# Can I subtract two calculated polarisations to get the charge at a GaN $c$-plane interface?

## Question

I model wurtzite GaN with rigid point charges. Each Ga site has a core of charge $+3e$, with $e>0$. Each N site has a core of $+5e$ and four electron pairs, so $-3e$ in all. The $z$ axis is the polar $c$ axis, pointing from Ga to N along the axial bond. Ga planes lie at $z=jc/2$ for integer $j$, an N plane lies a distance $uc$ above each of them, and every plane holds one atom per surface cell. My assumed parameters are $a$ = 0.32 nm, $c$ = 0.52 nm and $u=u_G$ = 0.375.

From the cation plane $z=0$ upwards the crystal continues as a model barrier. It has the same charges and the same $a$ and $c$, but an assumed $u=u_B$ = 0.38.

I calculated the dipole per volume of each crystal separately, GaN in the cell $0\le z<c$ and the barrier in the cell $-c/2<z\le c/2$. Can I subtract the two values to get the bound charge at the interface?

## Answer

Not as they stand, because your two values lie on different branches of a multivalued quantity. I will first do the subtraction the wrong way and then mend it. All results below belong to your model, since they rest on its assumed parameters.

The surface cell has area $A=\sqrt3\,a^2/2$, and the unit cell has volume $Ac$. For a neutral cell with charges $q_ie$ at heights $z_i$, the formal polarisation along $c$ is

$$P=\frac{e}{Ac}\sum_i q_iz_i=Q\sum_i q_i\frac{z_i}{c},\qquad Q\equiv\frac eA=\frac{2e}{\sqrt3\,a^2}.\tag{1}$$

Here $Q$ = 1.81 C/m², or 1.13 × 10¹⁵ elementary charges per cm².

### The wrong attempt

**This attempt reaches a wrong answer.**

The GaN cell contains cations at $z/c=0$ and $\tfrac12$, and anions at $u_G$ and $u_G+\tfrac12$. Equation (1) gives

$$P_G=Q\left[3\left(0+\tfrac12\right)-3\left(2u_G+\tfrac12\right)\right]=-6u_GQ,\tag{2}$$

which is -4.065 C/m².

The barrier cell contains cations at $0$ and $\tfrac12$, and anions at $u_B$ and $u_B-\tfrac12$, so

$$P_B'=Q\left[3\left(0+\tfrac12\right)-3\left(2u_B-\tfrac12\right)\right]=(3-6u_B)\,Q,\tag{3}$$

which is 1.301 C/m².

The bound charge density is $-dP/dz$. Integrating it across the interface gives the value below minus the value above:

$$\sigma_{\rm wrong}=P_G-P_B'=\left[6(u_B-u_G)-3\right]Q.\qquad\textbf{(wrong)}\tag{4}$$

This is a negative sheet charge of −5.37 C/m².

### The symptom

Set $u_B=u_G$. The two layers now form one perfect crystal, whose charge density averaged over a period vanishes everywhere. Equation (4) nevertheless puts a charge $-3Q$ on the plane $z=0$, where there is no interface at all.

The size of the result is a second warning. To estimate the field, treat both layers as a linear dielectric with the compiled GaN values of the static dielectric constant along $c$, $\varepsilon_r$ = 10.4 (Ioffe Institute), and of the band gap, $E_g$ = 3.44 eV (Wing 2021). Using them for the barrier too is an assumption. By Gauss's law the field jumps by $\sigma/(\varepsilon_0\varepsilon_r)$ at a sheet charge $\sigma$. On at least one side its magnitude is therefore $F$ or more, and a field $F$ shifts the bands by a whole gap over a length $\ell$, where

$$F=\frac{|\sigma|}{2\varepsilon_0\varepsilon_r},\qquad \ell=\frac{E_g}{eF}.\tag{5}$$

For $\sigma_{\rm wrong}$ this gives $\ell$ = 0.118 nm, less than the height of one unit cell. The band edges would move by more than the gap within a single cell of a supposed insulator.

### The faulty line

Equations (2) and (3) are both correct for the cells chosen. **The fault is the first equality in (4).** Integrating $-dP/dz$ requires one function $P(z)$, followed continuously from one crystal into the other. Equations (2) and (3) belong to two different functions, $-6uQ$ and $(3-6u)Q$, which differ by $3Q$ for the same crystal. The second cell replaces the anion at $u+\tfrac12$ by its copy one period lower, and (4) counts this change of bookkeeping as a displacement of charge.

### The mended derivation

The premises are these:

- Both crystals and the interface are insulating. The charges are ion cores and electrons in fully occupied, localised (Wannier) orbitals, so every $q_i$ is an integer.
- The interface is unreconstructed: it repeats the surface cell of area $A$ that the two crystals share.
- Outside a finite interface region each side has its zero-field bulk structure. Dielectric screening is treated separately, as in (5).

**1. The quantum.** Any charge in the cell may be replaced by its copy one lattice vector away without changing the crystal. In-plane lattice vectors leave $z_i$ unchanged. A shift by $nc$ along the axis changes (1) by $nq_iQ$, an integer multiple of $Q$.

A step of one $Q$ does occur, even with paired electrons: moving a Ga core and one electron pair up by $c$ changes $P$ by $(3-2)Q$. The formal polarisation along $c$ is thus the set of branches

$$P+nQ,\qquad n\in\mathbb Z,\qquad Q=\frac{2e}{\sqrt3\,a^2}.\tag{6}$$

**2. The interface charge.** Define $\sigma$ without reference to any unit cell. Average the charge density over the plane and over a sliding interval of length $c$, then integrate from deep in one crystal to deep in the other. This weights each charge by a trapezoid $w(z)$, which equals 1 across the interface region and falls linearly to 0 over a length $c$ inside each bulk:

$$\sigma=Q\sum_i q_i\,w(z_i).\tag{7}$$

The sum runs over one column of cross-section $A$.

Now fill each side of the column with copies of its chosen neutral cell. A row of copies at $z_i+jc$ has one member on the ramp of its side. Its summed weight is therefore a constant plus $z_i/c$ in the lower crystal, and a constant minus $z_i/c$ in the upper one. Because these expressions are linear in $z_i$, a spread-out orbital counts as a point charge at its centre.

The constants cancel by neutrality of the cells. The lower cells then contribute their polarisation, and the upper cells contribute minus theirs. The charges left over between the two stacks have weight 1 and add up to $Ne$ with integer $N$. Hence

$$\boxed{\;\sigma=P_{\rm below}-P_{\rm above}+N\,\frac eA\;}\tag{8}$$

The bulk values fix the bound charge modulo one electron charge per surface cell. They cannot fix $N$: one extra ion of charge $+e$ per surface cell at the interface raises $N$ by one and leaves both bulks unchanged.

**3. The integer for your interface.** Your GaN cells fill $z<0$, and your barrier cells fill $z>c/2$. Left over are the cation at $0$, the anion at $u_Bc$ and the cation at $c/2$. Thus $N=3-3+3=3$, which is the term missing from (4).

Alternatively, use the cell $0\le z<c$ for both crystals. The two stacks then meet with nothing left over, so $N=0$. The barrier value becomes $P_B=-6u_BQ$, or -4.119 C/m², on the same branch as (2). Both routes give

$$\sigma=P_G-P_B'+3Q=P_G-P_B=6(u_B-u_G)\,Q.\tag{9}$$

This vanishes for $u_B=u_G$, as it must.

### The size of the error

| Quantity | Wrong, from (4) | Mended, from (9) |
|---|---|---|
| $\sigma/Q$ | −2.97 | 0.0300 |
| $\sigma$ (C/m²) | −5.37 | 0.0542 |
| $\sigma/e$ (cm⁻²) | −3.35 × 10¹⁵ | 3.38 × 10¹³ |
| $F$ (V/nm) | 29.1 | 0.294 |
| $\ell$ (nm) | 0.118 | 11.7 |

The error is $\sigma_{\rm wrong}-\sigma=-3Q$, or −5.42 C/m², whatever the values of $u_G$ and $u_B$. In this model the wrong answer is 99 times too large in magnitude and has the opposite sign. It predicts a sheet that repels electrons, whereas the model's interface carries a positive bound charge that attracts them.

The plot below shows both results for $\sigma$ against $u_B$, with $u_G$ = 0.375 and $a$ = 0.32 nm held fixed. The mended charge passes through zero and changes sign at $u_B=u_G$, where the two layers form one perfect crystal. The wrong line has the same slope but lies $3Q$ = 5.42 C/m² lower, so it stays negative over the whole range shown.

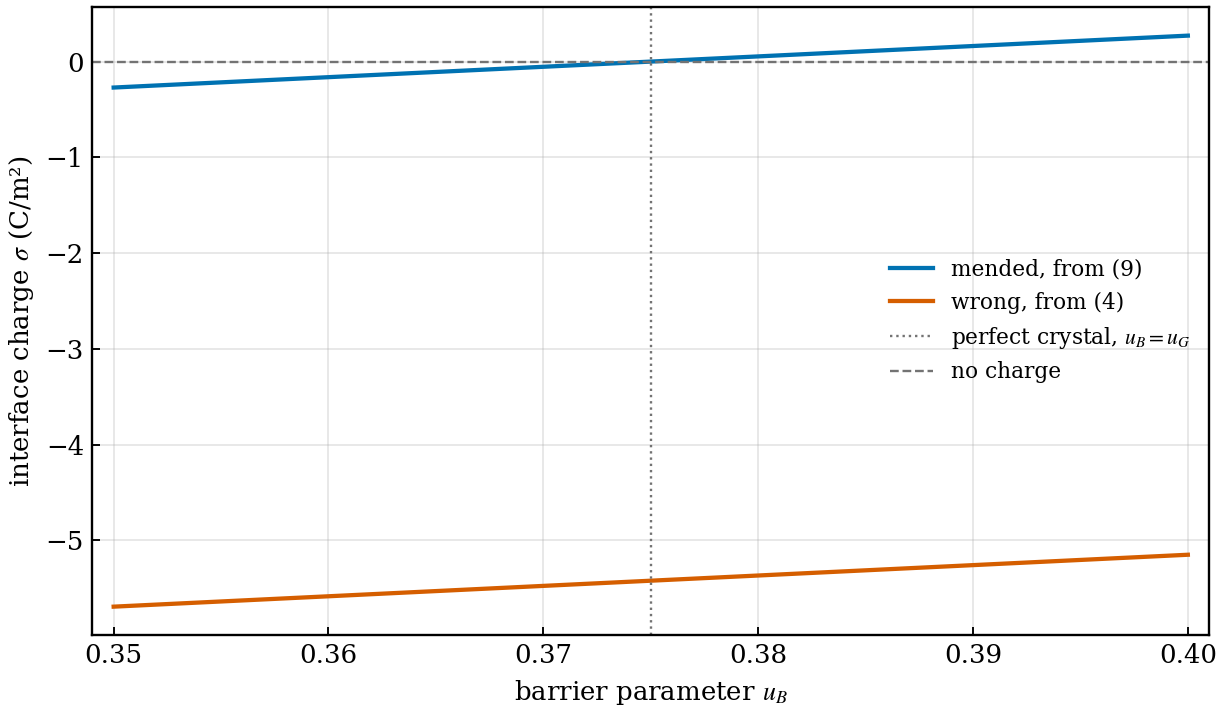

